# Shot-noise limit on particle size over a hazy wafer

A laser spot scans a wafer, and a detector collects scattered light. The surface roughness sends a steady background, the haze, into the same detector as a particle. The photon statistics of this background set a smallest detectable particle diameter:

$$
d_{\min}^6=\frac{S}{B}\sqrt{\frac{A\,H\,W\,h\nu}{q\,P}} .
$$

Two derivations follow. The first counts photons during one dwell and compares the particle count with the fluctuation of the haze count. The second starts from the probability of a whole record of photon arrival times and asks how precisely any unbiased estimate can recover the particle's cross-section.

## Quantities and conventions

- $P$ is the optical power on the wafer. It is spread uniformly over a rectangular spot of area $A$, so the irradiance is $P/A$.
- $C$ is the collected cross-section of the particle: the scattered power that reaches the detector, divided by the irradiance. For a small particle $C=Bd^6$, where $d$ is the diameter. The coefficient $B$ contains the particle material, the influence of the surface, the polarization and the collection angles. Its unit is $\text{m}^{-4}$.
- $H$ is the haze fraction: the haze power that reaches the detector, divided by $P$.
- $q$ is the quantum efficiency, the mean number of counts per photon that reaches the detector.
- $h\nu=hc/\lambda$ is the photon energy at the vacuum wavelength $\lambda$.
- $W$ is the wafer area scanned per unit time.
- $S$ is the required signal-to-noise ratio, a ratio of amplitudes. The noise is the standard deviation that the haze produces when no particle is present.

**Dwell time.** Let the spot have length $L$ along the scan direction and width $w$ across it, so that $A=Lw$. It moves at speed $v$, and adjacent stripes touch without overlap. The scan rate is then $W=wv$. A particle stays in the spot for

$$
\tau=\frac{L}{v}=\frac{Lw}{wv}=\frac{A}{W}.
$$

The detector record is evaluated over exactly this interval.

## Derivation 1: counting photons in one dwell

### Step 1: the mean counts

The haze power at the detector is $HP$. Division by $h\nu$ gives photons per unit time, and multiplication by $q\tau$ gives the mean haze count:

$$
N_h=\frac{qHP\tau}{h\nu}=\frac{qHPA}{W\,h\nu}.
$$

The particle power at the detector is $CP/A$. Its mean count is

$$
N_s=\frac{q\,C\,P\,\tau}{A\,h\nu}=\frac{q\,C\,P}{W\,h\nu}.
$$

The spot area cancels from $N_s$: a larger spot lowers the irradiance and lengthens the dwell by the same factor. It does not cancel from $N_h$, which grows in proportion to $A$.

### Step 2: the fluctuation of the haze count

Divide the dwell into $M$ equal slots, so short that each holds either no count or one count. Let the slots be independent, each with count probability $p=N_h/M$.

The count $x$ in one slot is 0 or 1, so $x^2=x$. Its mean is $p$, and its variance is $p-p^2$. Variances of independent slots add, which gives

$$
\sigma_h^2=M\,p(1-p)=N_h\left(1-\frac{N_h}{M}\right)\;\longrightarrow\;N_h
\qquad (M\to\infty).
$$

The haze noise is therefore $\sigma_h=\sqrt{N_h}$. This is shot noise: subtracting the known mean $N_h$ removes the background level but leaves its fluctuation.

### Step 3: the detection condition

At the limit, the particle count equals $S$ times the haze noise:

$$
N_s=S\sqrt{N_h}.
$$

Insert the two mean counts and solve for the cross-section:

$$
C_{\min}
=S\,\frac{W\,h\nu}{qP}\sqrt{\frac{qHPA}{W\,h\nu}}
=S\sqrt{\frac{A\,H\,W\,h\nu}{qP}} .
$$

With $C_{\min}=Bd_{\min}^6$ this becomes

$$
d_{\min}^6=\frac{S}{B}\sqrt{\frac{A\,H\,W\,h\nu}{qP}} .
$$

## Derivation 2: the information in the arrival times

This route does not choose the total count as its measure of the particle. It takes the complete list of arrival times and derives the best precision with which $C$ can be estimated from it.

### Step 1: the probability of a record

While the particle is in the spot, counts arrive at the constant rate

$$
\Lambda(C)=r+gC,\qquad
r=\frac{qHP}{h\nu},\qquad
g=\frac{qP}{A\,h\nu}.
$$

Here $r$ is the haze rate, and $g$ is the rate per unit of particle cross-section. Both are known from calibration.

A count in a short interval $dt$ has probability $\Lambda\,dt$, independently of all other intervals. A gap of length $\Delta t$ without a count has probability $e^{-\Lambda\Delta t}$. For $n$ counts at times $t_1<t_2<\dots<t_n$ within the dwell, the gaps add up to $\tau$, and the probability density is

$$
\mathcal L=\Lambda^n e^{-\Lambda\tau}.
$$

The ordered times fill a volume $\tau^n/n!$. The total probability is therefore

$$
\sum_{n=0}^{\infty}\frac{(\Lambda\tau)^n}{n!}\,e^{-\Lambda\tau}=1 .
$$

For the calculus below, $C$ may take values in an open interval around zero, within which $\Lambda>0$.

### Step 2: two identities from normalization

Let $\ell=\ln\mathcal L=n\ln\Lambda-\Lambda\tau$. A prime denotes a derivative with respect to $C$, and angle brackets denote the average over all records. Since $\mathcal L'=\ell'\mathcal L$, differentiating the total probability once and twice gives

$$
\langle \ell'\rangle=0,\qquad
\langle \ell''\rangle+\langle \ell'^2\rangle=0 .
$$

The derivatives are

$$
\ell'=g\left(\frac{n}{\Lambda}-\tau\right),\qquad
\ell''=-\frac{g^2n}{\Lambda^2}.
$$

The first identity yields the mean count, $\langle n\rangle=\Lambda\tau$. The second then yields the Fisher information:

$$
J=\langle \ell'^2\rangle=-\langle \ell''\rangle=\frac{g^2\tau}{\Lambda}.
$$

The variance of the count has not been used.

### Step 3: the bound on any unbiased estimate

Let $T$ be any estimate of $C$ computed from the record, with finite variance and with $\langle T\rangle=C$ throughout the interval. Let its mean be differentiable under the sum and the integrals. Differentiation gives $\langle T\ell'\rangle=1$. Because $\langle\ell'\rangle=0$, this is the same as

$$
\langle (T-C)\,\ell'\rangle=1 .
$$

The Cauchy–Schwarz inequality turns it into

$$
1\le \operatorname{Var}(T)\,J,
\qquad\text{so}\qquad
\operatorname{Var}(T)\ge\frac1J .
$$

This is the Cramér–Rao bound.

### Step 4: the bound is reached

Consider the estimate

$$
\hat C=\frac{n-r\tau}{g\tau}.
$$

Its mean is $C$, because $\langle n\rangle=(r+gC)\tau$. Substitution into the expression for $\ell'$ gives

$$
\ell'=J\,(\hat C-C).
$$

Square this and average. The left side gives $J$, and the right side gives $J^2\operatorname{Var}(\hat C)$. Hence

$$
\operatorname{Var}(\hat C)=\frac1J=\frac{r+gC}{g^2\tau}.
$$

### Step 5: the smallest diameter

The noise convention refers to the wafer without a particle, so set $C=0$:

$$
\sigma_0^2=\frac{r}{g^2\tau}
=\frac{H A^2 h\nu}{qP\tau}
=\frac{A\,H\,W\,h\nu}{qP},
$$

where the last step uses $\tau=A/W$. The detection condition $C_{\min}=S\sigma_0$ and the size law $C_{\min}=Bd_{\min}^6$ give

$$
d_{\min}^6=\frac{S}{B}\sqrt{\frac{A\,H\,W\,h\nu}{qP}} .
$$

Both routes lead to the same diameter.

## What each route assumes

**Premises of both routes**

- The particle obeys $C=Bd^6$. This is the Rayleigh law, the limit in which $\pi d/\lambda$ and $|m|\pi d/\lambda$ are small, where $m$ is the particle's refractive index relative to the surrounding medium.
- The irradiance is uniform in the spot, and the dwell time is $A/W$.
- Particle and haze powers add at the detector, without an interference term.
- The haze fraction is uniform and known, so its mean can be subtracted.
- Counts are independent at a fixed mean rate. Laser power fluctuations, dark counts, dead time and amplifier noise are absent from the model.
- The noise in $S$ is the noise without a particle.

**Derivation 1 in addition**

- The total count in the dwell is chosen as the measure of the particle.
- The result is the limit for an instrument that uses this count. The argument does not decide whether another evaluation of the same record could do better.

**Derivation 2 in addition**

- The rates $r$ and $g$ and the time of the particle's passage are known.
- The competing estimates are unbiased in an interval around $C=0$ and satisfy the stated differentiability condition.
- Under these premises, no such estimate has a smaller standard deviation at $C=0$ than the one based on the total count. The choice made in Derivation 1 is thereby justified within this class.

## Worked example: bare silicon at 266 nm

The silicon surface enters through its given haze fraction $H$ and through its influence on $B$. For the latter, use a model coefficient $B=b/\lambda^4$ with an assumed dimensionless scattering strength $b$. The quantum efficiency is also assumed. The resulting diameter therefore belongs to this model system.

| Quantity | Value | Status |
|---|---:|---|
| Wavelength $\lambda$ | 266 nm | given |
| Haze fraction $H$ | 0.01 ppm | given |
| Power $P$ | 1 W | given |
| Spot area $A$ | 500 µm² | given |
| Scan rate $W$ | 1000 mm²/s | given |
| Required ratio $S$ | 5 | given |
| Quantum efficiency $q$ | 0.3 | assumed |
| Scattering strength $b$ | 10 | assumed |

The calculation proceeds in the order of Derivation 1:

1. The photon energy is 4.66 eV, and the dwell time is 500 ns.
2. The mean haze count in one dwell is 2009, with a standard deviation of 44.8.
3. The particle must contribute 224 counts on average.
4. This corresponds to a collected cross-section of 0.558 nm².
5. With $B$ equal to 2.00 × 10⁻⁹ nm⁻⁴, the smallest diameter is **25.6 nm**.

The size parameter $\pi d_{\min}/\lambda$ is 0.302.

### Including the particle's own shot noise

The variance found in Derivation 2 holds for $C>0$ as well. It shows what changes if the noise is taken with the particle present. Since $r/g=AH$,

$$
\sigma_C^2=\sigma_0^2\left(1+\frac{C}{AH}\right).
$$

Define $u=C/C_{\min}$ and $\varepsilon=C_{\min}/(AH)=S/\sqrt{N_h}$. The condition $C=S\sigma_C$ becomes $u^2=1+\varepsilon u$. Its positive solution is

$$
u=\frac{\varepsilon}{2}+\sqrt{1+\frac{\varepsilon^2}{4}} .
$$

The diameter grows by the factor $u^{1/6}$. In the example, $\varepsilon$ is 0.112, and the diameter rises from 25.57 nm to 25.81 nm.

Including the particle's own shot noise replaces $\sigma_0$ by $\sigma_C$ in the detection condition; the smallest diameter is plotted for both cases against the spot area $A$, with $P$ fixed at 1 W, $W$ at 1000 mm²/s and all other settings as in the example. The two curves nearly coincide for large spots and separate as the spot shrinks, because fewer haze counts make $\varepsilon$ larger. The vertical line marks the area at which $\varepsilon=1$.

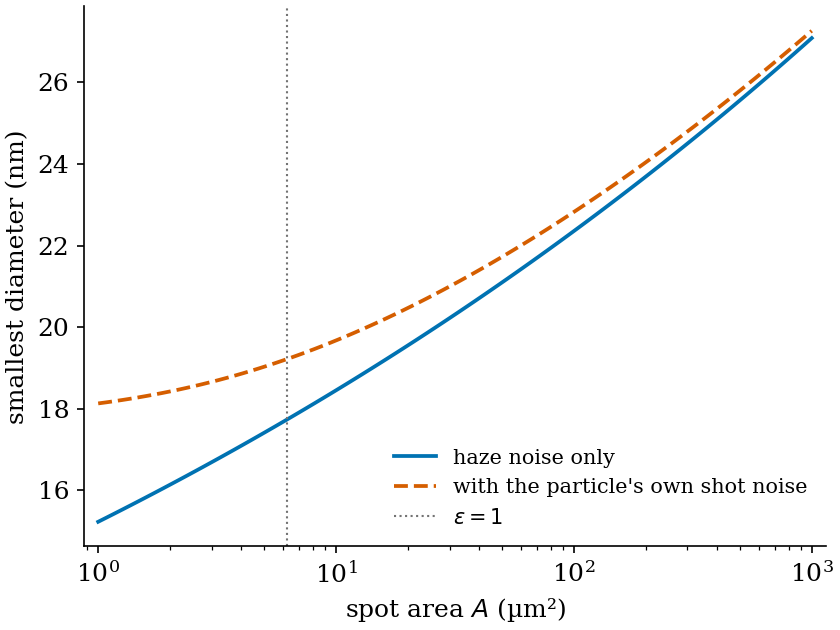

## Consequences for tool settings

Taking the sixth root gives

$$
d_{\min}=\left(\frac{S}{B}\right)^{1/6}
\left(\frac{A\,H\,W\,h\nu}{qP}\right)^{1/12}.
$$

Each row below changes one quantity and holds the others fixed.

| Change | Factor on $d_{\min}$ |
|---|---:|
| Double $H$, $A$ or $W$ | 1.059 |
| Double $P$ or $q$ | 0.9439 |
| Double $B$ | 0.8909 |
| Double $S$ | 1.122 |

Doubling the collected cross-section coefficient thus helps as much as multiplying the power by four. To halve the diameter through power alone, $P$ must increase by a factor of 4096.

## Two exercises

**Exercise 1.** The target diameter is 20 nm, and all other settings stay as in the example. Find the scan rate and the time needed to scan the area of a wafer of diameter 300 mm, without overhead.

*Solution.* Square the formula for $d_{\min}^6$ and solve for $W$:

$$
W=\left(\frac{B d^6}{S}\right)^2\frac{qP}{A\,H\,h\nu}.
$$

The scan rate is 52.5 mm²/s. The scan time is the wafer area divided by $W$, which gives 1346 s. At the original scan rate it is 70.7 s.

**Exercise 2.** The spot area is reduced at fixed power and scan rate. At which area does a particle at the haze-noise limit produce as many counts as the haze?

*Solution.* The limit has $N_s=S\sqrt{N_h}$. Setting $N_s=N_h$ gives $N_h=S^2$, and therefore

$$
A=\frac{S^2\,W\,h\nu}{q\,P\,H}.
$$

For the example this is 6.22 µm². At this area $\varepsilon=1$, so including the particle's own shot noise multiplies the diameter by 1.084.